# Restricted likelihood from error contrasts

Variance components can be estimated from combinations of the data that contain no fixed effects. For a normal linear model, the log-likelihood of any full set of such combinations is, up to a constant free of the variance parameters,

$$
\ell_R(\theta)=-\tfrac12\left[\log\det V+\log\det(X'V^{-1}X)+r'V^{-1}r\right],
$$

where $r$ is the generalized least-squares residual. The choice of combinations changes the constant and leaves the estimates as they are.

## Premises and notation

- The data vector $y$ has $n$ entries and is normal with mean $X\beta$ and covariance $V=V(\theta)$.
- $X$ is a known $n\times p$ matrix of full column rank, with $p<n$. The coefficients $\beta$ are unknown and unrestricted.
- $V(\theta)$ is symmetric and positive definite for every allowed $\theta$.
- A prime denotes the transpose, and $\log$ is the natural logarithm.

An **error contrast** is a combination $a'y$ with $a'X=0$. The vectors $a$ with this property form a space of dimension $n-p$. A **full set** is a basis of that space, written as the columns of an $n\times(n-p)$ matrix $A$. Thus $A'X=0$ and $A$ has full column rank. The entries of $A$ are fixed numbers that depend on neither $y$ nor $\theta$.

Two inverses are needed below. For $v\neq0$ we have $Av\neq0$, so $v'A'VAv>0$ and $A'VA$ is positive definite. The same argument shows that $X'V^{-1}X$ is positive definite.

## Step 1: density of the contrasts

Let $w=A'y$. A linear map of a normal vector is normal, with mean $A'X\beta=0$ and covariance $A'VA$. Its log-likelihood is therefore

$$
\ell_A(\theta)=-\tfrac12\left[(n-p)\log 2\pi+\log\det(A'VA)+w'(A'VA)^{-1}w\right].
\tag{1}
$$

The coefficients $\beta$ have dropped out. What remains is to express the determinant and the quadratic form without $A$.

## Step 2: the determinant

Define two square matrices by placing blocks side by side:

$$
T=[\,A,\;V^{-1}X\,],\qquad K=[\,A,\;X\,].
$$

Since $A'V\,V^{-1}X=A'X=0$, the off-diagonal blocks of $T'VT$ vanish:

$$
T'VT=\begin{pmatrix}A'VA&0\\0&X'V^{-1}X\end{pmatrix}.
\tag{2}
$$

Taking determinants gives

$$
(\det T)^2\det V=\det(A'VA)\,\det(X'V^{-1}X).
\tag{3}
$$

To find $\det T$, use $K$. Because $X'A=0$,

$$
K'K=\begin{pmatrix}A'A&0\\0&X'X\end{pmatrix},\qquad
K'T=\begin{pmatrix}A'A&A'V^{-1}X\\0&X'V^{-1}X\end{pmatrix}.
$$

The determinant of a block triangular matrix is the product of the determinants of its diagonal blocks. Hence

$$
(\det K)^2=\det(A'A)\det(X'X),\qquad
\det K\,\det T=\det(A'A)\det(X'V^{-1}X).
$$

Squaring the second relation and dividing by the first yields

$$
(\det T)^2=\frac{\det(A'A)\,[\det(X'V^{-1}X)]^2}{\det(X'X)}.
$$

Insert this in (3) and divide by $\det(X'V^{-1}X)$:

$$
\det(A'VA)=\det V\,\det(X'V^{-1}X)\,\frac{\det(A'A)}{\det(X'X)}.
\tag{4}
$$

The last fraction does not contain $\theta$.

## Step 3: the quadratic form

The expression for $(\det T)^2$ is positive, so $T$ is invertible. Inverting (2) gives $T^{-1}V^{-1}(T')^{-1}=(T'VT)^{-1}$, and therefore $V^{-1}=T(T'VT)^{-1}T'$. Written out in blocks,

$$
V^{-1}=A(A'VA)^{-1}A'+V^{-1}X(X'V^{-1}X)^{-1}X'V^{-1}.
$$

Define $P$ as the first term on the right. Then

$$
P=A(A'VA)^{-1}A'=V^{-1}-V^{-1}X(X'V^{-1}X)^{-1}X'V^{-1}.
\tag{5}
$$

The generalized least-squares estimate and residual are

$$
\hat\beta=(X'V^{-1}X)^{-1}X'V^{-1}y,\qquad r=y-X\hat\beta.
$$

The second form of $P$ gives $Py=V^{-1}r$, or $r=VPy$. The first form gives $PVP=P$, because the inner factor $A'VA$ cancels one inverse. Together,

$$
r'V^{-1}r=y'PVPy=y'Py=w'(A'VA)^{-1}w.
\tag{6}
$$

## Step 4: the result

Substituting (4) and (6) into (1) gives

$$
\ell_A(\theta)=\ell_R(\theta)+c_A,
$$

$$
c_A=-\tfrac12\left[(n-p)\log2\pi+\log\det(A'A)-\log\det(X'X)\right].
\tag{7}
$$

This proves the stated formula. If $B$ is another full set, $\ell_B-\ell_A=c_B-c_A$ is the same number at every $\theta$. Both functions then have the same maximizers, and differences in log-likelihood between two values of $\theta$ also agree.

The constant $\log\det(X'X)$ matters when the columns of $X$ are recoded. Replacing $X$ by $XG$, with $G$ invertible, leaves the contrast space unchanged but adds $2\log|\det G|$ to $\log\det(X'V^{-1}X)$. The same amount is added to $\log\det(X'X)$, so $\ell_A$ is unchanged while $\ell_R$ shifts by $-\log|\det G|$.

## What the extra determinant does

Compare with the full likelihood of $y$. Since $X'V^{-1}r=0$,

$$
(y-X\beta)'V^{-1}(y-X\beta)=r'V^{-1}r+(\hat\beta-\beta)'X'V^{-1}X(\hat\beta-\beta).
$$

For fixed $\theta$ this is smallest at $\beta=\hat\beta$. The full log-likelihood maximized over $\beta$ is therefore, up to a constant,

$$
\ell_F(\theta)=-\tfrac12\left[\log\det V+r'V^{-1}r\right].
$$

It lacks the term in $\det(X'V^{-1}X)$. The effect of that term appears in the derivatives. Let $V$ be differentiable and write $V_k=\partial V/\partial\theta_k$. Differentiating (1) and using (5),

$$
\frac{\partial\ell_R}{\partial\theta_k}=-\tfrac12\left[\operatorname{tr}(PV_k)-y'PV_kPy\right].
\tag{8}
$$

Here $PX=0$, so at the true $\theta$ the quadratic form has expectation $\operatorname{tr}(PV_kPV)=\operatorname{tr}(PVPV_k)=\operatorname{tr}(PV_k)$. The restricted derivative has mean zero.

For $\ell_F$, the trace in (8) is replaced by $\operatorname{tr}(V^{-1}V_k)$. Using (5) for the difference $V^{-1}-P$, its mean derivative at the true $\theta$ is

$$
-\tfrac12\operatorname{tr}\left[(X'V^{-1}X)^{-1}X'V^{-1}V_kV^{-1}X\right].
$$

For a variance component, $V_k$ has the form $ZZ'$ and is positive semidefinite, so this mean is zero or negative. A negative value means that the full likelihood slopes, on average, toward a smaller component at the true parameters.

## Illustration: etch linewidth, fixed recipes and random lots

Consider a model etch experiment with 2 recipes, 3 lots per recipe and 2 wafers per lot. Each lot receives one recipe. The linewidth of wafer $k$ from lot $j$ under recipe $i$ is

$$
y_{ijk}=\mu_i+L_{ij}+e_{ijk}.
$$

The lot effects $L_{ij}$ and wafer errors $e_{ijk}$ are independent, normal and centred on zero, with variances $\sigma_L^2$ and $\sigma_e^2$. The readings below are constructed for this exercise.

| Recipe | Lot | Wafer 1 (nm) | Wafer 2 (nm) |
|---|---|---|---|
| 1 | 1 | 41.2 | 41.6 |
| 1 | 2 | 42.9 | 42.5 |
| 1 | 3 | 40.3 | 40.9 |
| 2 | 1 | 38.7 | 38.1 |
| 2 | 2 | 39.6 | 40.2 |
| 2 | 3 | 37.5 | 37.7 |

Inside logarithms, lengths are numbers in nm and variances are numbers in nm².

### Reducing the likelihood

Here $n=12$ and $p=2$. The columns of $X$ indicate the recipes, and those of $Z$ indicate the 6 lots. Since $Z'Z=2I$, the matrix $P_L=ZZ'/2$ is the projector that replaces each reading by its lot mean. With $\tau=\sigma_e^2+2\sigma_L^2$,

$$
V=\sigma_e^2I+\sigma_L^2ZZ'=\sigma_e^2(I-P_L)+\tau P_L.
$$

The projectors $I-P_L$ and $P_L$ each have rank 6, so

$$
\det V=(\sigma_e^2)^6\tau^6,\qquad V^{-1}=\frac{I-P_L}{\sigma_e^2}+\frac{P_L}{\tau}.
$$

Recipes are constant within lots, hence $P_LX=X$ and $V^{-1}X=X/\tau$. It follows that $\det(X'V^{-1}X)=\det(X'X)/\tau^2$ and that $\hat\beta=(X'X)^{-1}X'y$ contains the recipe means. The residual form splits into two sums of squares:

$$
r'V^{-1}r=\frac{S_W}{\sigma_e^2}+\frac{S_L}{\tau},
$$

$$
S_W=\tfrac12\sum_{i,j}(y_{ij1}-y_{ij2})^2,\qquad
S_L=2\sum_{i,j}(\bar y_{ij}-\bar y_i)^2.
$$

Here $\bar y_{ij}$ is a lot mean and $\bar y_i$ a recipe mean. The restricted likelihood becomes

$$
-2\ell_R=6\log\sigma_e^2+4\log\tau+\frac{S_W}{\sigma_e^2}+\frac{S_L}{\tau}+\text{constant}.
$$

The coefficient 4 is 6 from $\det V$ minus 2 from $\det(X'V^{-1}X)$.

### Maximizing it

For $\nu,S>0$, the function $\nu\log z+S/z$ has derivative $(\nu z-S)/z^2$. This is negative below $z=S/\nu$ and positive above it, so the minimum is at $S/\nu$. Thus

$$
\hat\sigma_e^2=\frac{S_W}{6},\qquad \hat\tau=\frac{S_L}{4},\qquad
\hat\sigma_L^2=\frac{\hat\tau-\hat\sigma_e^2}{2},
$$

provided $\hat\tau\geq\hat\sigma_e^2$, which keeps the lot variance nonnegative. The full likelihood has $6\log\tau$ in place of $4\log\tau$. Under the corresponding condition it gives the same $\hat\sigma_e^2$ but $\hat\tau_F=S_L/6$. Both conditions hold for these readings.

The sums are $S_W=$ 0.720 nm² and $S_L=$ 9.95 nm². The wafer standard deviation is 0.346 nm under either likelihood. The recipe means differ by 2.93 nm. Since $(X'V^{-1}X)^{-1}=\tau(X'X)^{-1}=(\tau/6)I$, the estimated standard error of that difference is $\sqrt{2\hat\tau/6}$.

The plot below shows both log-likelihoods against $\sigma_L$, each measured from its own maximum, with $\sigma_e$ held at its estimate of 0.346 nm. The full likelihood peaks at a smaller lot standard deviation and falls more steeply toward large values.

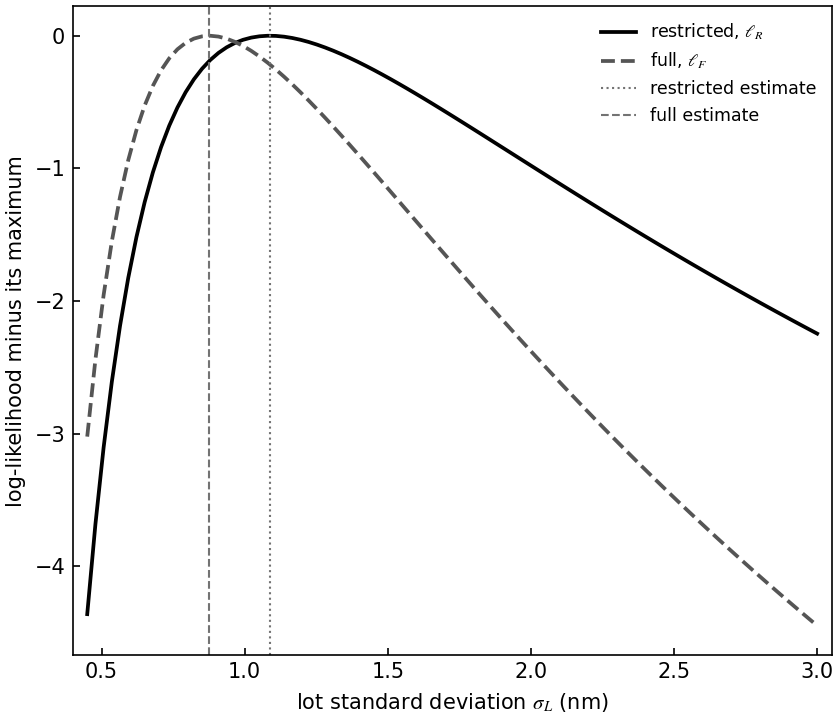

| Quantity | Restricted | Full |
|---|---|---|
| $\hat\tau$ (nm²) | 2.49 | 1.66 |
| Lot standard deviation (nm) | 1.09 | 0.877 |
| Standard error of recipe difference (nm) | 0.910 | 0.743 |

### Changing the contrasts

Take two full sets, each built separately within the two recipes. Set $A$ subtracts each later reading from the first. Set $B$ takes the sum of the first $k$ readings minus $k$ times the next, for $k=1,\ldots,5$. At the restricted estimates their log-likelihoods are −11.4 and −21.0. By (7), the difference

$$
\ell_B-\ell_A=-\tfrac12\log\frac{\det(B'B)}{\det(A'A)}
$$

equals −9.57 at every choice of the variances. Both sets therefore return the same restricted estimate of the lot standard deviation, 1.09 nm.